\section*{Conventions and statement}

Take $d$ orthonormal spin orbitals, $d$ finite, with fermion operators obeying $\{a_i,a_j^\dagger\}=\delta_{ij}$ and $\{a_i,a_j\}=0$. The interaction is
\begin{equation}
\hat W=\frac14\sum_{ijkl}\langle ij\|kl\rangle\,a_i^\dagger a_j^\dagger a_l a_k ,
\label{eq:W}
\end{equation}
with antisymmetrised integrals that may be complex and satisfy
\begin{equation}
\langle ij\|kl\rangle=-\langle ji\|kl\rangle=-\langle ij\|lk\rangle=\langle kl\|ij\rangle^* .
\label{eq:sym}
\end{equation}
The one-particle density matrix is $\gamma_{ij}=\langle a_j^\dagger a_i\rangle$. A one-body operator $\hat h=\sum_{ij}h_{ij}a_i^\dagger a_j$ then has the expectation value $\operatorname{tr}(h\gamma)$. The pure-state and ensemble interaction functionals are
\begin{equation}
W_N^{\mathrm p}[\gamma]=\min_{\Psi\to\gamma}\langle\Psi|\hat W|\Psi\rangle ,\qquad
W_N^{\mathrm e}[\gamma]=\min_{\Gamma\to\gamma}\operatorname{Tr}(\Gamma\hat W).
\label{eq:search}
\end{equation}
The searches run over the normalised $N$-particle states $\Psi$, or the $N$-particle density operators $\Gamma$, that yield $\gamma$. These sets are compact, so the minima exist when the sets are not empty. For an empty set the functional is defined as $+\infty$. Introduce the Hermitian matrix $u$ and the number $W_{\mathrm f}$ by
\begin{equation}
u_{ij}=\sum_k\langle ik\|jk\rangle ,\qquad
W_{\mathrm f}=\frac12\sum_{ij}\langle ij\|ij\rangle=\frac12\operatorname{tr}u .
\label{eq:u}
\end{equation}

\textbf{To be shown.} For both functionals and $0\le N\le d$,
\begin{equation}
W_{d-N}[1-\gamma]=W_N[\gamma]+\frac12\sum_{ij}\langle ij\|ij\rangle-\sum_{ijk}\gamma_{ji}\langle ik\|jk\rangle
=W_N[\gamma]+W_{\mathrm f}-\operatorname{tr}(u\gamma).
\label{eq:result}
\end{equation}

\section*{Route A: operator transformation and constrained search}

\textbf{Step A1. The map.} Let $|0\rangle$ be the vacuum and $|\mathrm f\rangle=a_1^\dagger\cdots a_d^\dagger|0\rangle$ the filled state. Define an antilinear map $\Theta$ by
\begin{equation}
\Theta\,a_{i_1}^\dagger\cdots a_{i_N}^\dagger|0\rangle=a_{i_1}\cdots a_{i_N}|\mathrm f\rangle .
\end{equation}
Both sides are antisymmetric in the indices, so the definition is consistent. It sends an orthonormal basis of the $N$-particle sector to an orthonormal basis of the $(d-N)$-particle sector. Hence $\Theta$ is antiunitary and maps the first sector one-to-one onto the second. Placing one more creation operator in front of the string gives $\Theta a_i^\dagger=a_i\Theta$. This relation and its adjoint read
\begin{equation}
\Theta^{-1}a_i\Theta=a_i^\dagger ,\qquad \Theta^{-1}a_i^\dagger\Theta=a_i .
\end{equation}
For $\bar\Psi=\Theta\Psi$ and any operator $\hat A$, antiunitarity gives
\begin{equation}
\langle\bar\Psi|\hat A|\bar\Psi\rangle=\langle\Psi|\Theta^{-1}\hat A\Theta|\Psi\rangle^* .
\label{eq:anti}
\end{equation}

\textbf{Step A2. The density matrix.} With $\hat A=a_j^\dagger a_i$,
\begin{equation}
\bar\gamma_{ij}=\langle\Psi|a_ja_i^\dagger|\Psi\rangle^*=\langle\Psi|a_ia_j^\dagger|\Psi\rangle=\delta_{ij}-\gamma_{ij}.
\label{eq:gbar}
\end{equation}
Thus $\Theta$ maps the $N$-particle states with density matrix $\gamma$ one-to-one onto the $(d-N)$-particle states with density matrix $1-\gamma$. In particular, either both sets are empty or neither is.

\textbf{Step A3. The interaction.} The transformation conjugates the integrals and exchanges creation and annihilation operators. Use the last equality of \eqref{eq:sym} and rename $i\leftrightarrow k$, $j\leftrightarrow l$:
\begin{equation}
\Theta^{-1}\hat W\Theta=\frac14\sum_{ijkl}\langle ij\|kl\rangle^*a_ia_ja_l^\dagger a_k^\dagger
=\frac14\sum_{ijkl}\langle ij\|kl\rangle\,a_ka_la_j^\dagger a_i^\dagger .
\end{equation}
Moving the creation operators to the left gives
\begin{equation}
\begin{aligned}
a_ka_la_j^\dagger a_i^\dagger={}&a_i^\dagger a_j^\dagger a_la_k+\delta_{ik}\delta_{jl}-\delta_{il}\delta_{jk}\\
&-\delta_{jl}\,a_i^\dagger a_k-\delta_{ik}\,a_j^\dagger a_l+\delta_{il}\,a_j^\dagger a_k+\delta_{jk}\,a_i^\dagger a_l .
\end{aligned}
\end{equation}
The quartic term reproduces $\hat W$. The two constant terms give
\begin{equation}
\frac14\sum_{ij}\bigl(\langle ij\|ij\rangle-\langle ij\|ji\rangle\bigr)=W_{\mathrm f}.
\end{equation}
The first quadratic term gives $-\frac14\sum_{ijk}\langle ij\|kj\rangle a_i^\dagger a_k=-\hat u/4$. By the antisymmetry in \eqref{eq:sym}, each of the other three gives the same. Therefore
\begin{equation}
\Theta^{-1}\hat W\Theta=\hat W+W_{\mathrm f}-\hat u .
\label{eq:op}
\end{equation}

\textbf{Step A4. The search.} The operator \eqref{eq:op} is Hermitian, so the conjugation in \eqref{eq:anti} has no effect:
\begin{equation}
\langle\bar\Psi|\hat W|\bar\Psi\rangle=\langle\Psi|\hat W|\Psi\rangle+W_{\mathrm f}-\operatorname{tr}(u\gamma).
\label{eq:state}
\end{equation}
The last two terms are the same for every $\Psi\to\gamma$. As $\Psi$ runs through this set, $\bar\Psi$ runs through all states that yield $1-\gamma$. Taking the minimum proves \eqref{eq:result} for $W^{\mathrm p}$.

For $\Gamma=\sum_\nu p_\nu|\Psi_\nu\rangle\langle\Psi_\nu|$, the operator $\bar\Gamma=\Theta\Gamma\Theta^{-1}$ is the mixture of the $\bar\Psi_\nu$ with the same weights. Averaging \eqref{eq:gbar} and \eqref{eq:state} with these weights and minimising proves \eqref{eq:result} for $W^{\mathrm e}$. In both cases minimisers are mapped onto minimisers.

\section*{Route B: determinant matrices and Legendre transformation}

This route compares the spectra of two Hamiltonians and then recovers the functional from the ground-state energy. Write $\hat H(h)=\hat h+\hat W$ for Hermitian $h$, and let $E_N(h)$ be its lowest $N$-particle eigenvalue.

\textbf{Step B1. Matrix elements.} Label each Slater determinant by its set $S\subseteq\{1,\dots,d\}$ of $N$ occupied orbitals, written in ascending order. The Slater--Condon rules for orthonormal orbitals give
\begin{equation}
\langle T|\hat H(h)|S\rangle=
\begin{cases}
\sum_{i\in S}h_{ii}+\frac12\sum_{i,j\in S}\langle ij\|ij\rangle , & T=S,\\[4pt]
\sigma\bigl(h_{rp}+\sum_{k\in S}\langle rk\|pk\rangle\bigr), & p\to r,\\[4pt]
\sigma\,\langle rs\|pq\rangle , & p\to r,\ q\to s .
\end{cases}
\label{eq:SC}
\end{equation}
Here $p\to r$ means that $T$ arises from $S$ by replacing the occupied orbital $p$ with the empty orbital $r$. Elements with more than two replacements vanish. For one replacement $\sigma=(-1)^{\mu}$, where $\mu$ counts the members of $S$ strictly between $p$ and $r$. For two replacements $\sigma$ is the product of the signs of the successive single replacements.

\textbf{Step B2. Signs of the complements.} Let $\bar S$ be the complement of $S$, a set of $d-N$ orbitals, and put $\eta_S=\prod_{i\in S}(-1)^i$. If $p\to r$ turns $S$ into $T$, then $r\to p$ turns $\bar S$ into $\bar T$, with a sign $\bar\sigma$. Each of the $|r-p|-1$ orbitals between $p$ and $r$ belongs either to $S$ or to $\bar S$. Since $\eta_S\eta_T=(-1)^{r-p}$,
\begin{equation}
\sigma\bar\sigma=(-1)^{|r-p|-1}=-\eta_S\eta_T\qquad\text{(one replacement)}.
\end{equation}
For two replacements, apply this twice. The factor $\eta$ of the intermediate set appears squared, so
\begin{equation}
\sigma\bar\sigma=\eta_S\eta_T\qquad\text{(two replacements)}.
\end{equation}

\textbf{Step B3. Comparison of the matrices.} Give the $(d-N)$-particle system an arbitrary Hermitian one-body matrix $g$, and the $N$-particle system the matrix
\begin{equation}
h=-g-u .
\end{equation}
A sum over $\bar S$ is the sum over all orbitals minus the sum over $S$. On the diagonal this gives
\begin{equation}
\begin{aligned}
\langle\bar S|\hat H(g)|\bar S\rangle
&=\operatorname{tr}g-\sum_{i\in S}g_{ii}+W_{\mathrm f}-\sum_{i\in S}u_{ii}+\frac12\sum_{i,j\in S}\langle ij\|ij\rangle\\
&=\langle S|\hat H(h)|S\rangle+\operatorname{tr}g+W_{\mathrm f}.
\end{aligned}
\end{equation}
For one replacement,
\begin{equation}
\begin{aligned}
\langle\bar T|\hat H(g)|\bar S\rangle
&=\bar\sigma\Bigl(g_{pr}+u_{pr}-\sum_{k\in S}\langle pk\|rk\rangle\Bigr)\\
&=-\bar\sigma\Bigl(h_{rp}+\sum_{k\in S}\langle rk\|pk\rangle\Bigr)^*
=\eta_S\eta_T\langle T|\hat H(h)|S\rangle^* .
\end{aligned}
\end{equation}
For two replacements,
\begin{equation}
\langle\bar T|\hat H(g)|\bar S\rangle=\bar\sigma\langle pq\|rs\rangle=\eta_S\eta_T\langle T|\hat H(h)|S\rangle^* .
\end{equation}
Complements differ by as many replacements as the sets themselves, so the remaining elements vanish in both matrices. All cases combine into
\begin{equation}
\langle\bar T|\hat H(g)|\bar S\rangle=\eta_T\,\langle T|\hat H(h)|S\rangle^*\,\eta_S+(\operatorname{tr}g+W_{\mathrm f})\,\delta_{TS}.
\label{eq:matrix}
\end{equation}
Complex conjugation leaves the eigenvalues of a Hermitian matrix unchanged, and so does the orthogonal transformation $\operatorname{diag}(\eta_S)$. The two spectra therefore differ by a constant, and
\begin{equation}
E_{d-N}(g)=E_N(-g-u)+\operatorname{tr}g+W_{\mathrm f}.
\label{eq:energy}
\end{equation}

\textbf{Step B4. Legendre transformation.} The variational principle gives $E_N(h)=\min_\gamma\{\operatorname{tr}(h\gamma)+W_N^{\mathrm e}[\gamma]\}$. The functional $W_N^{\mathrm e}$ is convex, because $\gamma$ and $\operatorname{Tr}(\Gamma\hat W)$ are linear in $\Gamma$ and the density operators form a convex set. It is lower semicontinuous, because that set is compact and both maps are continuous. It is also bounded below and finite somewhere. The Fenchel--Moreau theorem, applied in the real vector space of Hermitian matrices, then gives
\begin{equation}
W_N^{\mathrm e}[\gamma]=\sup_h\bigl\{E_N(h)-\operatorname{tr}(h\gamma)\bigr\}.
\label{eq:legendre}
\end{equation}
Write this for $d-N$ particles and insert \eqref{eq:energy}. The terms $\operatorname{tr}g$ cancel, and $h=-g-u$ runs through all Hermitian matrices as $g$ does:
\begin{equation}
\begin{aligned}
W_{d-N}^{\mathrm e}[1-\gamma]
&=\sup_g\bigl\{E_{d-N}(g)-\operatorname{tr}g+\operatorname{tr}(g\gamma)\bigr\}\\
&=\sup_h\bigl\{E_N(h)-\operatorname{tr}(h\gamma)\bigr\}+W_{\mathrm f}-\operatorname{tr}(u\gamma).
\end{aligned}
\end{equation}
By \eqref{eq:legendre} this is \eqref{eq:result} for $W^{\mathrm e}$.

\textbf{Step B5. Pure states.} Pair $\Psi=\sum_Sx_S|S\rangle$ with $\Phi=\sum_S\eta_Sx_S^*|\bar S\rangle$, which is a one-to-one correspondence of normalised states. Equation \eqref{eq:matrix} gives
\begin{equation}
\operatorname{tr}(g\gamma_\Phi)+\langle\hat W\rangle_\Phi=\operatorname{tr}\bigl[g(1-\gamma_\Psi)\bigr]+\langle\hat W\rangle_\Psi+W_{\mathrm f}-\operatorname{tr}(u\gamma_\Psi)
\end{equation}
for every Hermitian $g$. The terms linear in $g$ require $\gamma_\Phi=1-\gamma_\Psi$. Minimising the remaining terms at fixed $\gamma_\Psi$ gives \eqref{eq:result} for $W^{\mathrm p}$.

\section*{The Hubbard chain at fillings $1/2$ and $3/2$}

On $L$ sites, $d=2L$ and $\hat W=U\sum_m\hat n_{m\uparrow}\hat n_{m\downarrow}$. The nonzero integrals are $\langle m{\uparrow}\,m{\downarrow}\|m{\uparrow}\,m{\downarrow}\rangle=U$ and those related to it by antisymmetry. Each spin orbital interacts with one partner, so $u_{ij}=U\delta_{ij}$, $W_{\mathrm f}=UL$ and $\operatorname{tr}(u\gamma)=UN$. Equation \eqref{eq:result} becomes
\begin{equation}
W_{2L-N}[1-\gamma]=W_N[\gamma]+U(L-N).
\label{eq:hubbard}
\end{equation}
Define the filling as $N/L$ and take $L$ even. The functional at filling $3/2$ and density matrix $1-\gamma$ then equals that at filling $1/2$ and density matrix $\gamma$, plus $U/2$ per site.

The Hartree--Fock expression $W^{\mathrm{HF}}[\gamma]=\frac12\sum_{ijkl}\langle ij\|kl\rangle\gamma_{ki}\gamma_{lj}$ obeys \eqref{eq:result} as well. On substituting $1-\gamma$, the product of unit matrices gives $W_{\mathrm f}$ and each of the two cross terms gives $-\frac12\operatorname{tr}(u\gamma)$. The correlation part $W_N-W^{\mathrm{HF}}$ is therefore the same at $\gamma$ and at $1-\gamma$.

\textbf{Numerical check.} Assume a model chain of $L=4$ sites closed into a ring, with nearest-neighbour elements $h_{mm'}=-t$, $t>0$, and an assumed ratio $U/t=4$. The two fillings are $N=2$ and $N=6$. A ground state minimises both searches in \eqref{eq:search} for its own $\gamma$, since all competitors have the same one-body energy.

For $N=2$, every spin multiplet has a member with one electron of each spin. In the site basis of this sector the Hamiltonian is connected and has no positive off-diagonal element. By the Perron--Frobenius theorem its ground state is unique and has positive amplitudes, so it is a singlet of zero total momentum:
\begin{equation}
\Psi=\sum_\kappa c_\kappa\,a_{\kappa\uparrow}^\dagger a_{-\kappa\downarrow}^\dagger|0\rangle ,\qquad
(E-2\varepsilon_\kappa)\,c_\kappa=\frac UL\sum_{\kappa'}c_{\kappa'} .
\end{equation}
Here $\varepsilon_\kappa=-2t\cos\kappa$ and $\kappa=0,\pm\pi/2,\pi$. The sum on the right is proportional to the on-site amplitude and is nonzero. Hence $c_\kappa\propto1/(E-2\varepsilon_\kappa)$, and $E$ is the lowest root of
\begin{equation}
\frac LU=\frac1{E+4t}+\frac2E+\frac1{E-4t}.
\end{equation}
With real normalised $c_\kappa$, the matrix $\gamma$ is diagonal in momentum and spin with occupations $n_\kappa=c_\kappa^2$, and $W_2[\gamma]=(U/L)\bigl(\sum_\kappa c_\kappa\bigr)^2$.

For $N=6$ take $g=-h$. It differs from $-h-u$ by a multiple of the unit matrix, so its ground state has the density matrix $1-\gamma$. The last column below comes from a separate diagonalisation among the 16 determinants with three electrons of each spin. Its expectation values are derivatives of the lowest eigenvalue, by the Hellmann--Feynman theorem. In both columns $W^{\mathrm{HF}}=UN^2/(4L)$.

\begin{center}
\begin{tabular}{lcc}
\hline
 & filling $1/2$ & filling $3/2$\\
\hline
$n_0$ & $0.9398$ & $0.0602$\\
$n_{\pm\pi/2}$ & $0.0272$ & $0.9728$\\
$n_\pi$ & $0.0058$ & $0.9942$\\
$E/t$ & $-3.4186$ & $4.5814$\\
$W/t$ & $0.3177$ & $8.3177$\\
$(W-W^{\mathrm{HF}})/t$ & $-0.6823$ & $-0.6823$\\
\hline
\end{tabular}
\end{center}

The occupations in each row add up to one. The interaction energies differ by $8.0000\,t$, in agreement with $U(L-N)=2U$ from \eqref{eq:hubbard}.

The curves for the two fillings fall on top of each other when $U/t$ is varied on the same ring of $L=4$ sites, with each ground state computed separately. The upper pair shows the interaction energy $W$ at filling $1/2$ and $W-2U$ at filling $3/2$, which pass through a common maximum. The lower pair shows the correlation parts $W-W^{\mathrm{HF}}$, which agree without any shift and become more negative as $U/t$ grows.

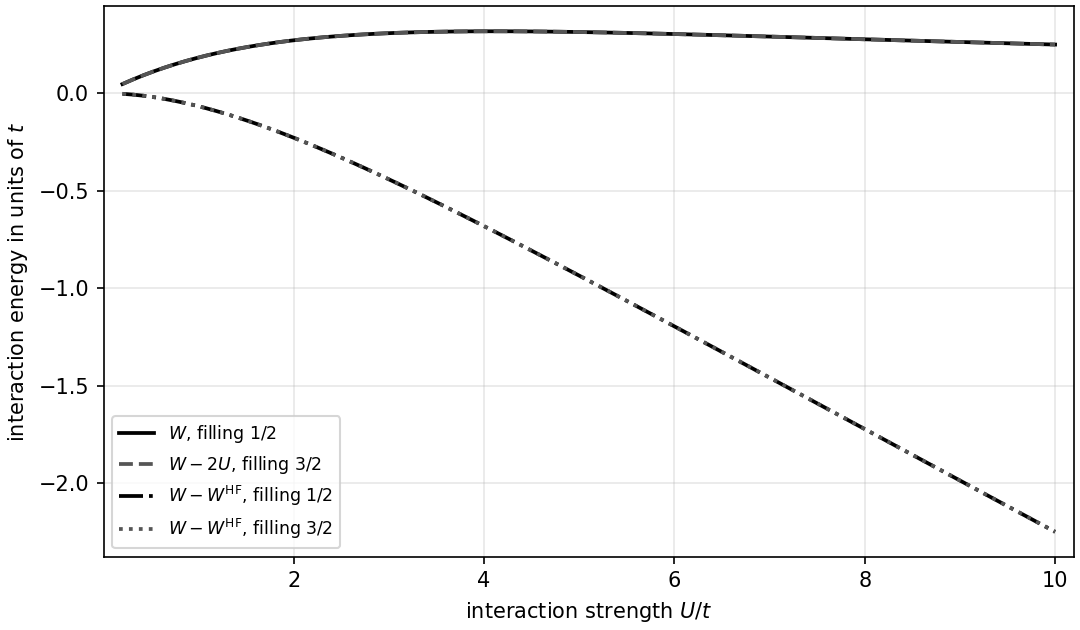

\section*{What each route assumes}

\textbf{Both routes} use a finite orthonormal set of spin orbitals, so that the filled state, the complements and the sums \eqref{eq:u} exist. They use the same two-body interaction \eqref{eq:W}, with the symmetries \eqref{eq:sym}, in both sectors. The searches cover the whole sector with complex coefficients. Neither route uses the sign of the interaction, translation invariance or a particular lattice: the hopping matrix does not enter \eqref{eq:search}.

\textbf{Route A} uses the anticommutation relations and an antiunitary map. Antilinearity supplies the conjugation in \eqref{eq:anti}; a linear map with the same action on the operators would give $1-\gamma^{\mathsf T}$ and conjugated integrals. The route needs no convexity, no Hamiltonian and no ground state. Since \eqref{eq:state} holds state by state, the result extends to restricted searches, provided that $\Theta$ maps the class allowed for $N$ particles onto the class allowed for $d-N$.

\textbf{Route B} uses the Slater--Condon rules with one fixed ordering of the orbitals. Its Legendre step uses the variational principle, convexity and lower semicontinuity, and so concerns $W^{\mathrm e}$. The one-body matrix must range over all Hermitian matrices, including nonlocal and spin-mixing ones. The supremum need not be attained, so $\gamma$ need not belong to a ground state, and degeneracy is allowed. For $W^{\mathrm p}$ the route uses the full matrix identity \eqref{eq:matrix} in place of the energy relation \eqref{eq:energy}.